\section*{Low-energy spectral weight of a doped charge-transfer insulator}

Doping a correlated insulator with $x$ carriers per metal site creates a new low-energy line in its one-electron spectrum. We derive the weight of this line for a lattice of metal--ligand clusters in three stages: by counting states in the ionic limit, by solving the cluster with $p$--$d$ hybridisation, and by adding a core spin to the metal ion.

\subsection*{1. Premises and conventions}

\textbf{P1 (cluster).} Each cell contains one metal orbital $d$ and one ligand orbital $p$. We work with holes: $d^\dagger_\sigma$ and $p^\dagger_\sigma$ create a hole of spin $\sigma$, that is, they remove an electron. The state $|0\rangle$ has both orbitals full of electrons and has zero energy. The Hamiltonian of one cell is
\begin{equation}
H=\Delta\sum_\sigma p^\dagger_\sigma p_\sigma+U\,n_{d\uparrow}n_{d\downarrow}-t\sum_\sigma\left(d^\dagger_\sigma p_\sigma+p^\dagger_\sigma d_\sigma\right),
\label{eq:H}
\end{equation}
with $n_{d\sigma}=d^\dagger_\sigma d_\sigma$, $\Delta>0$, $U>0$ and $t\ge0$. An undoped cluster holds one hole. At $t=0$, $\Delta$ is the cost of moving an electron from $p$ to $d$, and $U$ is the cost of moving a $d$ electron from one undoped cluster to another. We call the system \emph{Mott--Hubbard} if $U<\Delta$ and \emph{charge-transfer} if $\Delta<U$.

\textbf{P2 (independent cells).} There is no hopping or interaction between clusters. The spectrum per cell is therefore the average of the cluster spectra.

\textbf{P3 (doping).} A fraction $x$ of the clusters, $0<x<1$, holds two holes (hole doping) or none (electron doping). The others hold one hole. Each cluster is in a state of lowest energy for its hole number.

A transition from an eigenstate $|i\rangle$ to an eigenstate $|f\rangle$ gives a line at the energy $E_f-E_i$. Its weight for electron addition or electron removal, summed over orbitals and spins, is
\begin{equation}
I^{\rm add}_{fi}=\sum_{l=d,p}\sum_\sigma|\langle f|l_\sigma|i\rangle|^2,\qquad
I^{\rm rem}_{fi}=\sum_{l=d,p}\sum_\sigma|\langle f|l^\dagger_\sigma|i\rangle|^2 .
\label{eq:I}
\end{equation}
By completeness of the final states, a cluster with $n$ holes has total addition weight $n$ and total removal weight $4-n$. The total addition weight per cell of the hole-doped lattice is thus
\begin{equation}
(1-x)\cdot1+x\cdot2=1+x .
\label{eq:sum}
\end{equation}

The \emph{low-energy spectral weight} is the weight per cell of the transitions that return a doped cluster to the lowest level of an undoped one. It is an addition weight $W_h$ for hole doping and a removal weight $W_e$ for electron doping. By P2 and P3,
\begin{equation}
W_h=x\,w_h,\qquad W_e=x\,w_e ,
\end{equation}
where $w_h$ and $w_e$ belong to a single doped cluster. We show below that these transitions form the lowest line of the respective spectrum.

\subsection*{2. State counting in the ionic limit}

At $t=0$ we label a state by the orbitals that its holes occupy. The configurations $\emptyset$ (no hole) and $d$ have energy $0$, $p$ and $dp$ have energy $\Delta$, $dd$ has energy $U$, and $pp$ has energy $2\Delta$. By Eq.~\eqref{eq:I}, each hole present contributes weight 1 to addition, and each spin-orbital without a hole contributes weight 1 to removal.

An undoped cluster is in the configuration $d$. Its addition line $d\to\emptyset$, at energy $0$ with weight 1, is the upper Hubbard band. Its removal lines are $d\to dd$ at $U$ with weight 1 (the lower Hubbard band) and $d\to dp$ at $\Delta$ with weight 2 (the ligand band).

\textbf{Hole doping, Mott--Hubbard case.} For $U<\Delta$ the lowest two-hole configuration is $dd$. An added electron can fill either hole, and both choices leave the undoped configuration $d$. The line $dd\to d$ lies at $-U$ and has weight 2, so $W_h=2x$. The upper Hubbard band comes from the undoped clusters alone and has weight $1-x$. Of the weight $2x$, one $x$ is the increase of the total in Eq.~\eqref{eq:sum}, and the other $x$ has been transferred from the upper Hubbard band.

\textbf{Hole doping, charge-transfer case.} For $\Delta<U$ the lowest two-hole configuration is $dp$, and the two holes are no longer equivalent. Filling the ligand hole, $dp\to d$, gives a line at $-\Delta$ with weight 1. Filling the metal hole, $dp\to p$, gives a line at $\Delta-\Delta=0$ with weight 1, which coincides with the upper Hubbard band. These weights hold for any spin state of the pair. Hence $W_h=x$, and the upper Hubbard band keeps its weight $(1-x)+x=1$. No weight is transferred.

\textbf{Electron doping, either case.} The doped cluster is $\emptyset$. Removing a $d$ electron of either spin gives the undoped configuration, so the line $\emptyset\to d$ lies at energy $0$ with weight 2. All other removal lines lie at $\Delta$ or $U$. Hence $W_e=2x$ whichever of $U$ and $\Delta$ is larger.

Together,
\begin{equation}
t=0:\qquad
\begin{array}{lll}
\mbox{Mott--Hubbard:} & W_h=2x, & W_e=2x,\\
\mbox{charge-transfer:} & W_h=x, & W_e=2x.
\end{array}
\label{eq:ionic}
\end{equation}

\subsection*{3. Cluster states with hybridisation}

Let $t>0$. For one hole of given spin, $H$ is a $2\times2$ matrix with diagonal elements $0$ and $\Delta$ and off-diagonal elements $-t$. Its eigenvalues are
\begin{equation}
\varepsilon_\pm=\frac{\Delta\pm R}{2},\qquad R=\sqrt{\Delta^2+4t^2}.
\label{eq:eps}
\end{equation}
The bonding and antibonding holes are created by $f^\dagger_{-\sigma}=\alpha d^\dagger_\sigma+\beta p^\dagger_\sigma$ and $f^\dagger_{+\sigma}=-\beta d^\dagger_\sigma+\alpha p^\dagger_\sigma$, where
\begin{equation}
\alpha=\sqrt{\frac12\left(1+\frac{\Delta}{R}\right)},\qquad
\beta=\sqrt{\frac12\left(1-\frac{\Delta}{R}\right)}.
\label{eq:ab}
\end{equation}
With $n_\pm=\sum_\sigma f^\dagger_{\pm\sigma}f_{\pm\sigma}$, the Hamiltonian becomes
\begin{equation}
H=\varepsilon_-n_-+\varepsilon_+n_++U\,n_{d\uparrow}n_{d\downarrow}.
\label{eq:Hf}
\end{equation}
The lowest level of the undoped cluster is the bonding doublet $f^\dagger_{-\sigma}|0\rangle$.

Two holes form a triplet and three singlets. The triplet has no double occupancy and has energy $\varepsilon_-+\varepsilon_+=\Delta$. The singlets are
\begin{equation}
|dd\rangle=d^\dagger_\uparrow d^\dagger_\downarrow|0\rangle,\quad
|dp\rangle=\frac{d^\dagger_\uparrow p^\dagger_\downarrow+p^\dagger_\uparrow d^\dagger_\downarrow}{\sqrt2}|0\rangle,\quad
|pp\rangle=p^\dagger_\uparrow p^\dagger_\downarrow|0\rangle .
\end{equation}
Either hole of $|dd\rangle$ or $|pp\rangle$ can hop, so the hopping term turns each of these states into $-\sqrt2\,t\,|dp\rangle$. In this basis
\begin{equation}
H_2=\left(\begin{array}{ccc}
U & -\sqrt g\,t & 0\\
-\sqrt g\,t & \Delta & -\sqrt g\,t\\
0 & -\sqrt g\,t & 2\Delta
\end{array}\right),\qquad g=2 .
\label{eq:H2}
\end{equation}
We keep the symbol $g$ because Section 5 leads to the same matrix with another value.

None of the three basis states is an eigenvector. By the variational principle the lowest eigenvalue $E_2$ therefore lies strictly below each diagonal element. In particular $E_2<\Delta$, so the doped cluster is a singlet,
\begin{equation}
|\Psi\rangle=a|dd\rangle+b|dp\rangle+c|pp\rangle,\qquad a^2+b^2+c^2=1 .
\end{equation}
The first and third rows of the eigenvalue equation give $a$ and $c$, and inserting them in the second row gives $E_2$:
\begin{equation}
\frac ab=\frac{\sqrt g\,t}{U-E_2},\qquad
\frac cb=\frac{\sqrt g\,t}{2\Delta-E_2},\qquad
E_2=\Delta-\frac{gt^2}{U-E_2}-\frac{gt^2}{2\Delta-E_2}.
\label{eq:sec}
\end{equation}
We choose $b>0$, which makes $a$ and $c$ positive too.

The charge gap is the cost of turning two undoped clusters into one with two holes and one with none:
\begin{equation}
E_g=E_2-2\varepsilon_- .
\label{eq:gap}
\end{equation}
The expectation value of Eq.~\eqref{eq:Hf} gives $E_2\ge2\varepsilon_-+Ua^2$, so $E_g>0$.

We can now order the lines. With hole doping, the return to the bonding doublet lies at $\varepsilon_--E_2$. The transition to the antibonding doublet lies higher by $R$, and the addition line of the undoped clusters, at $-\varepsilon_-$, lies higher by $E_g$. With electron doping, the return to the bonding doublet lies at $\varepsilon_-$. The antibonding line again lies higher by $R$, and the removal lines of the undoped clusters start at $E_2-\varepsilon_-$, higher by $E_g$. In both cases the line that defines the low-energy weight is the lowest, separated from the rest by $\min(R,E_g)$.

\subsection*{4. Weights with hybridisation}

For electron doping the initial state is $|0\rangle$, and Eq.~\eqref{eq:I} gives
\begin{equation}
w_e=\sum_{\sigma'}\sum_{l,\sigma}|\langle0|f_{-\sigma'}l^\dagger_\sigma|0\rangle|^2=2(\alpha^2+\beta^2)=2 .
\label{eq:we}
\end{equation}
Hybridisation redistributes this weight between $d$ and $p$ and leaves $W_e=2x$.

For hole doping we anticommute the two annihilation operators, which changes the sign of the amplitude and not its modulus. The states $l^\dagger_\sigma|0\rangle$ are complete in the one-hole space, so
\begin{equation}
w_h=\sum_{\sigma'}\sum_{l,\sigma}|\langle0|f_{-\sigma'}l_\sigma|\Psi\rangle|^2
=\sum_{\sigma'}\big\|f_{-\sigma'}|\Psi\rangle\big\|^2=\langle\Psi|n_-|\Psi\rangle .
\label{eq:occ}
\end{equation}
The low-energy weight of a doped cluster is the number of its holes in the bonding orbital. Since $n_-+n_+=2$, the expectation value of Eq.~\eqref{eq:Hf} reads
\begin{equation}
E_2=\varepsilon_-w_h+\varepsilon_+(2-w_h)+Ua^2=\Delta+R-Rw_h+Ua^2 .
\end{equation}
Solving for $w_h$ gives
\begin{equation}
W_h=x\,w_h,\qquad w_h=1+\frac{\Delta-E_2+Ua^2}{R}.
\label{eq:wh}
\end{equation}
As $t\to0$ we have $R\to\Delta$. In the Mott--Hubbard case $E_2\to U$ and $a\to1$, so $w_h\to2$. In the charge-transfer case $E_2\to\Delta$ and $a\to0$, so $w_h\to1$. Both limits agree with Eq.~\eqref{eq:ionic}.

\textbf{Bounds.} Because $E_2<\Delta$, Eq.~\eqref{eq:wh} gives $w_h>1$. By Eq.~\eqref{eq:occ}, $w_h\le2$, with equality requiring $|\Psi\rangle=f^\dagger_{-\uparrow}f^\dagger_{-\downarrow}|0\rangle$. That state is not an eigenstate: the $U$ term maps it onto a multiple of $|dd\rangle$, to which it is not proportional when $\beta\ne0$. Hence
\begin{equation}
x<W_h<2x\qquad(t>0).
\label{eq:bounds}
\end{equation}
Used as a trial state, it gives $E_2\le\Delta-R+U\alpha^4$. Inserting this in Eq.~\eqref{eq:wh} and dropping the positive term $Ua^2$ yields
\begin{equation}
w_h\ge2-\frac{U\alpha^4}{R}.
\label{eq:lower}
\end{equation}
At fixed $U$ and $\Delta$, $R$ grows without limit as $t\to\infty$, so $W_h\to2x$. Hybridisation thus raises the hole-doped weight of a charge-transfer system from $x$ towards the Hubbard value $2x$. By Eq.~\eqref{eq:sum}, the higher addition lines retain the weight $1-(w_h-1)x$: the transfer of weight that was absent at $t=0$ is restored in part.

\textbf{Weak hybridisation.} For a charge-transfer system with $t\ll\Delta$ and $t\ll U-\Delta$, Eq.~\eqref{eq:sec} gives, to second order,
\begin{equation}
\Delta-E_2\simeq\frac{2t^2U}{\Delta(U-\Delta)},\qquad a^2\simeq\frac{2t^2}{(U-\Delta)^2}.
\end{equation}
To this order we may set $R=\Delta$ in Eq.~\eqref{eq:wh}. The two terms then add to $2t^2U^2/[\Delta^2(U-\Delta)^2]$, that is,
\begin{equation}
w_h=1+2t^2\left(\frac1\Delta+\frac1{U-\Delta}\right)^2+O(t^4).
\label{eq:weak}
\end{equation}

\subsection*{5. A metal ion with a core spin}

The number 2 in Eq.~\eqref{eq:we} counts the two spin states of the undoped cluster. To describe a high-spin ion we add a fourth premise.

\textbf{P4 (Hund's rule).} The other $d$ electrons form a core of spin $K$ and do not hop. When the active $d$ orbital holds one hole, we keep the states in which this hole and the core have total spin $S=K+1/2$, and discard the others. $H$ is projected onto the retained space, and $U$ and $\Delta$ refer to the retained multiplet.

For a hole of spin $\mathbf s$, the product $\mathbf K\cdot\mathbf s$ equals $K/2$ for total spin $K+1/2$ and $-(K+1)/2$ for total spin $K-1/2$. The projector onto spin $S$ is therefore
\begin{equation}
\Pi=\frac{K+1+2\,\mathbf K\cdot\mathbf s}{2K+1},\qquad\mbox{and we define}\qquad
g=\frac{2(K+1)}{2K+1}=\frac{2S+1}{2S}.
\label{eq:g}
\end{equation}
For $K=0$ this returns $g=2$.

Among the one-hole states of spin $S$ the matrix of $H$ is unchanged. The lowest level is the bonding orbital $|\phi\rangle=\alpha|d\rangle+\beta|p\rangle$ with spin $S$. For $K>0$ there is also a $p$ hole with total spin $K-1/2$, at the higher energy $\Delta$. For electron doping, the weight is the trace of $\Pi$ over the spin of the new hole. Since $\mathbf s$ is traceless, $w_e=g$.

For two holes, label them 1 and 2, and let $\chi$ be their spin singlet times any normalised core state. From $(\mathbf s_1+\mathbf s_2)\chi=0$ and $\langle\chi|\mathbf K\cdot\mathbf s_1|\chi\rangle=0$ we obtain
\begin{equation}
(\Pi_1+\Pi_2)\chi=g\chi,\qquad
\|\Pi_1\chi\|^2=\|\Pi_2\chi\|^2=\frac g2,\qquad
\Pi_1\Pi_2\chi=(g-1)\Pi_1\chi .
\label{eq:proj}
\end{equation}
The last relation follows from applying $\Pi_1$ to the first. The retained states of total spin $K$ combine into the normalised, antisymmetric state
\begin{equation}
\Psi=a\,|d_1d_2\rangle\chi+\frac{b}{\sqrt g}\Big(|d_1p_2\rangle\Pi_1\chi+|p_1d_2\rangle\Pi_2\chi\Big)+c\,|p_1p_2\rangle\chi .
\label{eq:PsiK}
\end{equation}
Hopping turns $|d_1d_2\rangle\chi$ or $|p_1p_2\rangle\chi$ into $-t(|d_1p_2\rangle+|p_1d_2\rangle)\chi$. Its overlap with the middle basis state is $-t(g/2+g/2)/\sqrt g=-\sqrt g\,t$. Equations \eqref{eq:H2} and \eqref{eq:sec} therefore hold with the $g$ of Eq.~\eqref{eq:g}. The remaining two-hole states have spin $K+1$ and energy $\Delta>E_2$. Projection cannot lower $E_2$, so $E_g$ stays positive.

As in Eq.~\eqref{eq:occ}, $w_h$ is the number of holes in the lowest undoped level, which now means in the orbital $\phi$ and coupled with the core to spin $S$. The two holes contribute equally, so $w_h=2\|\langle\phi_1|\Pi_1\Psi\|^2$. Using Eq.~\eqref{eq:proj},
\begin{equation}
\langle\phi_1|\Pi_1\Psi=\left[\left(\alpha a+\frac{g-1}{\sqrt g}\,\beta b\right)|d_2\rangle+\left(\frac{\alpha b}{\sqrt g}+\beta c\right)|p_2\rangle\right]\Pi_1\chi ,
\end{equation}
and taking the norm gives
\begin{equation}
w_h=\left[\sqrt g\,\alpha a+(g-1)\beta b\right]^2+\left[\alpha b+\sqrt g\,\beta c\right]^2 .
\label{eq:whK}
\end{equation}
In the ionic limit $\alpha=1$ and $\beta=0$. The Mott--Hubbard case ($a=1$) then has $W_h=gx$, and the charge-transfer case ($b=1$) has $W_h=x$. The counting of Eq.~\eqref{eq:ionic} carries over with the Hubbard value $2x$ replaced by $gx$.

For weak hybridisation in the charge-transfer case, insert $\beta\simeq t/\Delta$, $a\simeq\sqrt g\,t/(U-\Delta)$ and $c\simeq\sqrt g\,t/\Delta$, with $\alpha^2b^2\simeq1-\beta^2-a^2-c^2$. To second order the first square in Eq.~\eqref{eq:whK} is $t^2[g/(U-\Delta)+(g-1)/\Delta]^2$, and the second is $1+(g-1)t^2/\Delta^2-gt^2/(U-\Delta)^2$. Their sum is
\begin{equation}
w_h=1+g(g-1)\,t^2\left(\frac1\Delta+\frac1{U-\Delta}\right)^2+O(t^4).
\label{eq:weakK}
\end{equation}
Since $g>1$, weak hybridisation raises $W_h$ above $x$ for every core spin. For $g=2$ we recover Eq.~\eqref{eq:weak}.

\subsection*{6. Illustration: a model of La$_{1-x}$Sr$_x$FeO$_3$}

We assume the formal charges La$^{3+}$, Sr$^{2+}$ and O$^{2-}$, so that the undoped iron ion is $d^5$ and each Sr adds one hole. We assume a high-spin ion with one active orbital and four core electrons. The assumed core spin is thus $K=2$, which gives $S=5/2$ and $g=6/5$. The assumed model parameters are $U=7$~eV, $\Delta=2$~eV and $t=1.5$~eV, which place the model in the charge-transfer class. The doping is $x=0.2$. All results below belong to this model and are not measured properties of the compound.

Equations \eqref{eq:eps} and \eqref{eq:ab} give $R=3.61$~eV, $\varepsilon_-=-0.803$~eV, $\alpha=0.882$ and $\beta=0.472$. We solve Eq.~\eqref{eq:sec} for the doped cluster and evaluate Eqs.~\eqref{eq:gap} and \eqref{eq:whK}. The last column repeats the calculation without the core spin.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $K=2$ & $K=0$\\
\hline
$E_2$ (eV) & 0.740 & 0.167\\
$a$ & 0.228 & 0.262\\
$b$ & 0.869 & 0.844\\
$c$ & 0.438 & 0.467\\
$E_g$ (eV) & 2.35 & 1.77\\
$w_h$ & 1.078 & 1.642\\
$W_h$ in the ionic limit, $x$ & 0.200 & 0.200\\
$W_h$ with hybridisation & 0.216 & 0.328\\
Hubbard value $gx$ & 0.240 & 0.400\\
\hline
\end{tabular}
\end{center}

In the high-spin model the low-energy line lies 2.35~eV below the next addition line. Hybridisation raises its weight from 0.200 to 0.216 per iron site. The fraction of the distance to the Hubbard value that it covers, $(w_h-1)/(g-1)$, is 39\% with the core spin and 64\% without it.

The hybridisation $t$ is varied in the figure, which shows $w_h$ from Eq.~\eqref{eq:whK} at fixed $U=7$~eV and $\Delta=2$~eV. Both curves start from the ionic value 1 and rise quadratically, as Eq.~\eqref{eq:weakK} predicts. Without the core spin the weight climbs steadily towards the Hubbard value 2, whereas for $K=2$ it passes through a broad maximum and stays well below $g=6/5$.

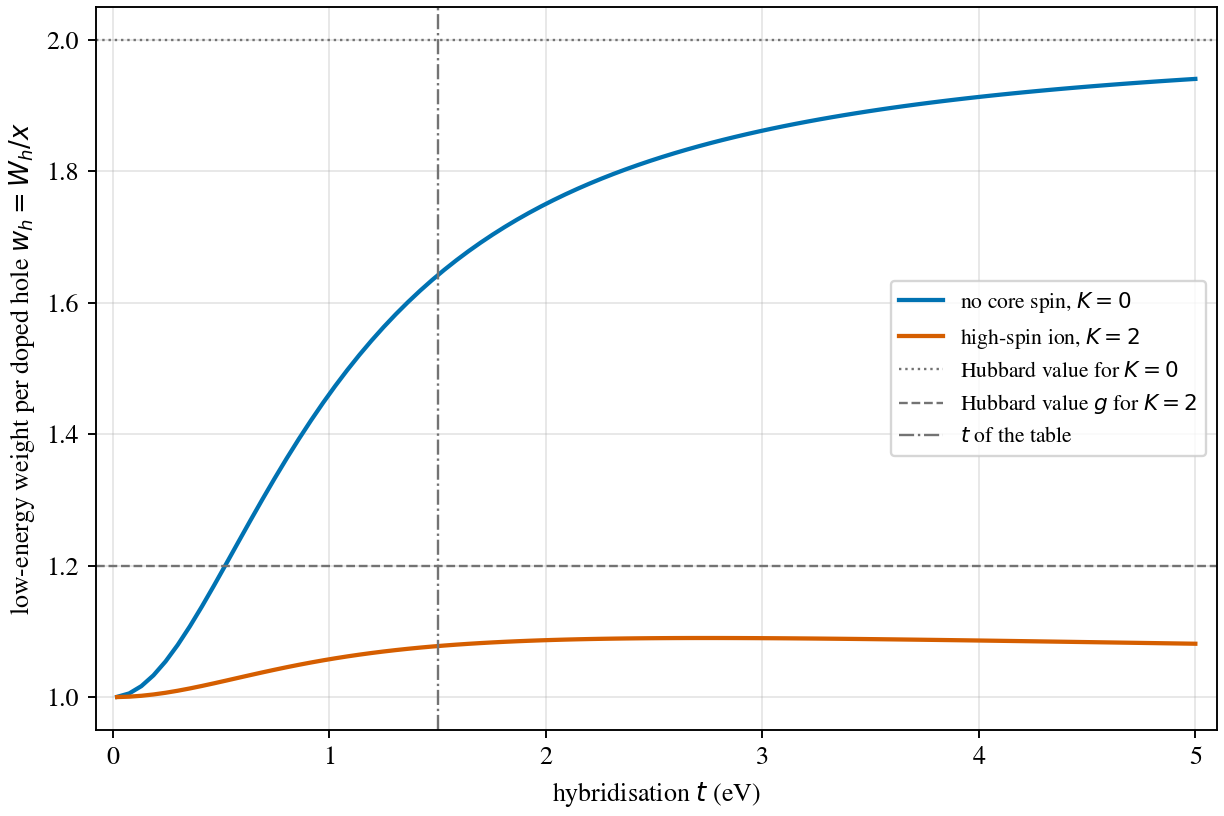

